\section*{Reading a self-reversed line: the brightness maximum of an isothermal corona}

\subsection*{The data}

A plasma corona stands above a flat oxide target and emits an O$^{5+}$ line at $\lambda_0=17.3$~nm. Viewed along the target normal, the line shows two equal peaks, the horns, with a dip between them. The readings below are made up for this exercise and contain no instrumental broadening. Their errors are independent standard deviations. Radiances are per unit wavelength, in kW\,cm$^{-2}$\,sr$^{-1}$\,pm$^{-1}$.

\begin{center}
\begin{tabular}{ll}
\hline
Horn radiance $I_p$ & $0.604\pm0.012$ \\
Central radiance $I_c$ & $0.326\pm0.011$ \\
Horn separation $D$ & $(1.98\pm0.04)$ pm \\
Full width $W$ at $I_p/2$ & $(3.02\pm0.06)$ pm \\
\hline
\end{tabular}
\end{center}

The task is to infer the source function at the target, the optical depth, the temperature and the column of absorbers from the first three readings, and to test the result on the fourth. Answer each question before reading on.

\subsection*{The model}

The corona is plane, static and at one temperature $T$. It fills $z>0$, and no light enters it from the target at $z=0$. A fixed fraction of its ions are O$^{5+}$ in the lower level of the line, with density
\begin{equation}
n(z)=n_0e^{-z/L},\qquad N=\int_0^\infty n\,dz=n_0L .
\end{equation}
The source function, the ratio of the emission coefficient to the absorption coefficient, is prescribed as $S=S_0\,n/n_0$ at all wavelengths in the line. This premise covers the total emission, re-emitted light included.

The model line has a single component, broadened by the Maxwellian motion of ions of mass $M=16$~amu. Continuum and stimulated emission are omitted. The absorption cross section is
\begin{equation}
\sigma=\sigma_0e^{-x^2},\qquad x=\frac{\lambda-\lambda_0}{w},\qquad w=\lambda_0\sqrt{\frac{2k_BT}{Mc^2}} .
\label{eq:doppler}
\end{equation}
The oscillator strength $f$ is defined by $\int\sigma\,d\lambda=\pi r_ef\lambda_0^2$, with $r_e$ the classical electron radius, so that $\sigma_0=\sqrt{\pi}\,r_ef\lambda_0^2/w$. We assume $f=0.6$. All inferred values belong to this model.

\subsection*{The emerging radiance}

\textbf{Predict.} How does $S$ depend on the optical depth counted inward from the observer?

That depth is $t(z)=\int_z^\infty\sigma n\,dz'=\tau e^{-z/L}$, where $\tau=\sigma N$ is the total depth. It falls with height just as the density does, so $S=S_0t/\tau$. The transfer equation $dI/dz=\sigma n\,(S-I)$ with $I=0$ at the target gives the outward radiance
\begin{equation}
I=\int_0^\tau S_0\frac{t}{\tau}\,e^{-t}\,dt=S_0F(\tau),\qquad
F(\tau)=\frac{1-(1+\tau)e^{-\tau}}{\tau}.
\label{eq:F}
\end{equation}
The spectrum therefore contains $n_0$ and $L$ through their product $N$ and cannot separate them.

\textbf{Predict.} At fixed $S_0$, does the radiance saturate as $\tau$ grows?

For small $\tau$, $F\simeq\tau/2$, but for large $\tau$, $F\simeq1/\tau$. In the second limit $I$ equals the source function at $t=1$, a layer at $z=L\ln\tau$, where $n/n_0=1/\tau$. As $\tau$ grows, this layer moves out to lower $n/n_0$, and so to lower $S$. A maximum lies between the limits. Differentiation gives
\begin{equation}
F'(\tau)=e^{-\tau}-\frac{F}{\tau}=\frac{(1+\tau+\tau^2)e^{-\tau}-1}{\tau^2}.
\label{eq:dF}
\end{equation}
The last numerator starts from zero and has the derivative $\tau(1-\tau)e^{-\tau}$. It rises until $\tau=1$ and then falls towards $-1$, so it has one positive zero $\tau_*$:
\begin{equation}
e^{\tau_*}=1+\tau_*+\tau_*^2,\qquad \tau_*=1.793,\qquad F_*=F(\tau_*)=\tau_*e^{-\tau_*}=0.2984.
\label{eq:max}
\end{equation}
Beyond $\tau_*$, stronger absorption at the same $S_0$ means less light, although the temperature is uniform.

\textbf{Predict.} Would a denser corona then look darker?

Raising $n_0$ at fixed $T$, $L$ and $S/n$ raises $S_0$ and $\tau$ in proportion. The radiance then follows $1-(1+\tau)e^{-\tau}$, whose derivative $\tau e^{-\tau}$ is positive: the corona brightens. The maximum belongs to a change of $\tau$ at fixed $S_0$, and a scan in wavelength across the line is such a change.

\subsection*{The inversion}

\textbf{Predict.} Which reading fixes a parameter without help from the others?

Across the line $\tau=\tau_0e^{-x^2}$, with $\tau_0=\sigma_0N$. If $\tau_0\le\tau_*$, the radiance falls steadily from the centre outward. If $\tau_0>\tau_*$, the centre is a dip, and horns stand where $\tau=\tau_*$:
\begin{equation}
x=\pm\sqrt{u},\qquad u=\ln\frac{\tau_0}{\tau_*}.
\end{equation}
The horn radiance is $S_0F_*$ whatever $\tau_0$ and $T$ may be. The three readings thus give, one after another,
\begin{equation}
S_0=\frac{I_p}{F_*},\qquad F(\tau_0)=F_*\frac{I_c}{I_p},\qquad w=\frac{D}{2\sqrt{u}}.
\label{eq:inv}
\end{equation}

\textbf{Predict.} With $I_c/I_p=0.540$, the middle equation has the roots $0.426$ and $6.11$. Which one describes the corona?

The smaller root lies below $\tau_*$ and would give a line without a dip. Hence $\tau_0=6.11$, $u=1.23$ and $w=0.894$~pm. The Doppler width in \eqref{eq:doppler} and the relation $\tau_0=\sigma_0N$ supply the remaining unknowns:
\begin{equation}
k_BT=\frac{Mc^2D^2}{8\lambda_0^2u},\qquad N=\frac{\tau_0w}{\sqrt{\pi}\,r_ef\lambda_0^2}.
\label{eq:TN}
\end{equation}
They give $k_BT=19.9$~eV and $N=6.09$~nm$^{-2}$. The assumed $f$ enters $N$ and none of $S_0$, $\tau_0$ and $T$.

\subsection*{How the errors carry through}

\textbf{Predict.} If both radiances are too high by the same factor, which results change?

Write the relative changes of the readings as $a=\delta I_p/I_p$, $b=\delta I_c/I_c$ and $d=\delta D/D$, and work to first order with $\lambda_0$, $M$ and $f$ fixed. From \eqref{eq:dF}, the logarithmic slope of the falling branch is
\begin{equation}
s=-\left.\frac{d\ln F}{d\ln\tau}\right|_{\tau_0}=1-\frac{\tau_0^2}{e^{\tau_0}-1-\tau_0}=0.916.
\end{equation}
The logarithm of the middle equation in \eqref{eq:inv} varies as $-s\,\delta\tau_0/\tau_0=b-a$, and $\delta u=\delta\tau_0/\tau_0$. Since $T\propto D^2/u$ and $N\propto\tau_0D/\sqrt{u}$,
\begin{equation}
\begin{aligned}
\frac{\delta S_0}{S_0}&=a, &\qquad \frac{\delta\tau_0}{\tau_0}&=\frac{a-b}{s},\\
\frac{\delta T}{T}&=2d-\frac{a-b}{su}, &\qquad \frac{\delta N}{N}&=d+\Bigl(1-\frac{1}{2u}\Bigr)\frac{a-b}{s}.
\end{aligned}
\label{eq:err}
\end{equation}
A common calibration factor has $a=b$ and changes $S_0$ alone.

For independent errors the variances add. Let $\epsilon_p$, $\epsilon_c$ and $\epsilon_D$ be the relative standard deviations of $I_p$, $I_c$ and $D$. That of $a-b$ is $\epsilon_r=(\epsilon_p^2+\epsilon_c^2)^{1/2}=3.9\,\%$, and the parameters have
\begin{equation}
\begin{aligned}
\epsilon_S&=\epsilon_p, &\qquad \epsilon_\tau&=\frac{\epsilon_r}{s},\\
\epsilon_T^2&=4\epsilon_D^2+\Bigl(\frac{\epsilon_r}{su}\Bigr)^2, &\qquad \epsilon_N^2&=\epsilon_D^2+\Bigl(1-\frac{1}{2u}\Bigr)^2\frac{\epsilon_r^2}{s^2}.
\end{aligned}
\end{equation}
The horn separation contributes $4.0\,\%$ to $\epsilon_T$ and the radiance ratio $3.5\,\%$. The solution is

\begin{center}
\begin{tabular}{ll}
\hline
$S_0$ & $(2.02\pm0.04)$ kW\,cm$^{-2}$\,sr$^{-1}$\,pm$^{-1}$ \\
$\tau_0$ & $6.11\pm0.26$ \\
$k_BT$ & $(19.9\pm1.1)$ eV \\
$N$ & $(6.09\pm0.20)$ nm$^{-2}$ \\
\hline
\end{tabular}
\end{center}

These four errors are correlated, because the expressions in \eqref{eq:err} share the same readings.

\textbf{Predict.} Would a barely visible dip serve as well?

As $\tau_0$ falls to $\tau_*$, $u$ vanishes by its definition and $s$ vanishes by \eqref{eq:max}. The factors $1/s$ and $1/(su)$ then grow without bound. A shallow dip still fixes $S_0$, but at the same reading errors it fixes $\tau_0$ and $T$ poorly.

\subsection*{The fourth reading}

\textbf{Predict.} On which branch of $F$ do the outer half-height points lie?

They lie outside the horns, where $\tau<\tau_*$. The root of $F(\tau_h)=F_*/2$ on that rising branch is $\tau_h=0.384$. With $u_h=\ln(\tau_0/\tau_h)$ the points are at $x=\pm\sqrt{u_h}$, and $\delta u_h=\delta u$, so the model width and its variation are
\begin{equation}
W_m=D\sqrt{\frac{u_h}{u}},\qquad
\frac{\delta W_m}{W_m}=d+\Bigl(\frac{1}{u_h}-\frac{1}{u}\Bigr)\frac{a-b}{2s}.
\end{equation}
Adding variances as before gives $W_m=(2.97\pm0.07)$~pm. The reading $W$ was not used in the inversion, so its error is independent of this one, and
\begin{equation}
W-W_m=(0.05\pm0.09)\ \mathrm{pm}.
\end{equation}
The difference is smaller than its standard deviation: a corona at a single temperature accounts for all four readings, the dark centre included.

The test on the fourth reading can be seen in the whole profile $I=S_0F(\tau_0e^{-x^2})$, plotted with the inferred $S_0$, $\tau_0=6.11$ and $w=0.894$~pm. The curve passes through the horns and the centre by construction, and its flanks run close to the two half-height points at $\pm W/2$, which were not used in the inversion. The rejected root $\tau_0=0.426$, drawn with the same $S_0$ and $w$, gives the same central radiance but no horns.

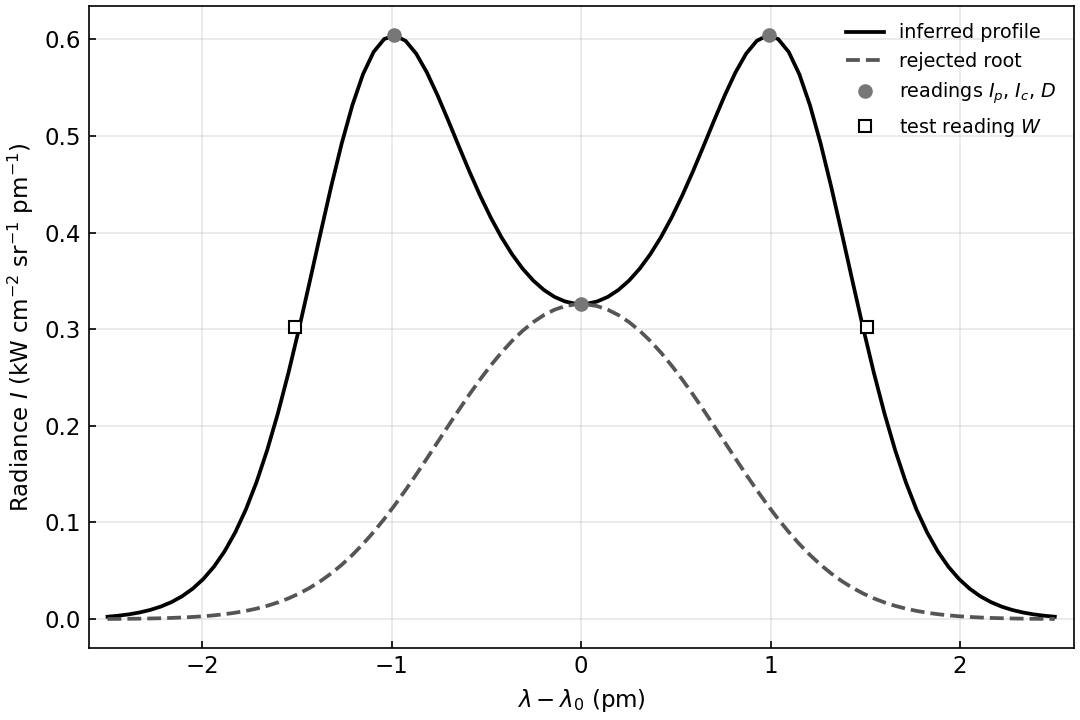

